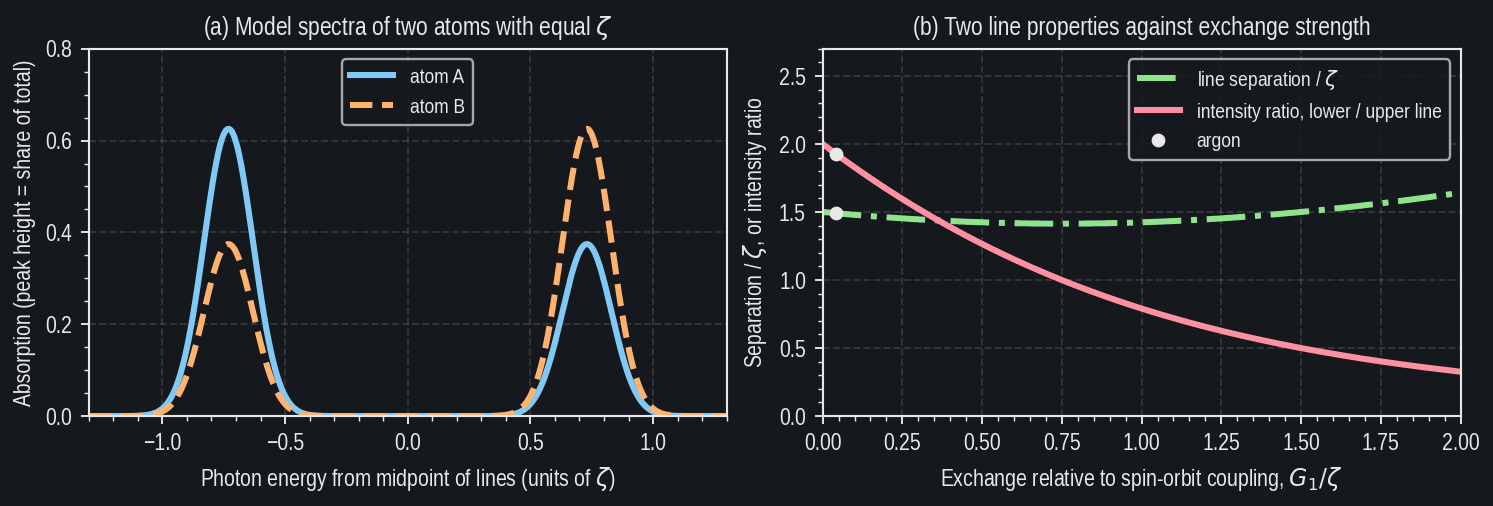

**Need.** In these model atoms, light lifts a p electron from a filled shell into an empty s orbital, giving two absorption lines. Choose one measurement that finds $G_1/\zeta$ for atom B to within ±0.1. Here $G_1$ measures the exchange interaction and $\zeta$ the spin-orbit coupling. Line separations and intensity ratios can each be measured to 5%.

**Test the separation.** In panel (a), the peaks of A and B stand at the same two energies, about $1.46\,\zeta$ apart. Follow that height along the green curve in (b): it is met twice, so even a perfect measurement leaves two answers.

**Test the intensity ratio.** The pink curve only falls. Light excites only the singlet part (spins paired) of each state, and stronger exchange shifts that part towards the upper line. For B, the orange peaks give $0.37/0.63\approx0.6$. Find this height on the pink curve and read straight down for $G_1/\zeta$.

**Choice: the intensity ratio.** An error of 5% in 0.6 is 0.03. Between 1.0 and 1.5 on the horizontal axis, the pink curve drops by about 0.3, a slope of 0.6 per unit. The uncertainty in $G_1/\zeta$ is therefore $0.03/0.6=0.05$, half the allowed error. This margin holds as long as no other excited states mix in and redistribute the intensity.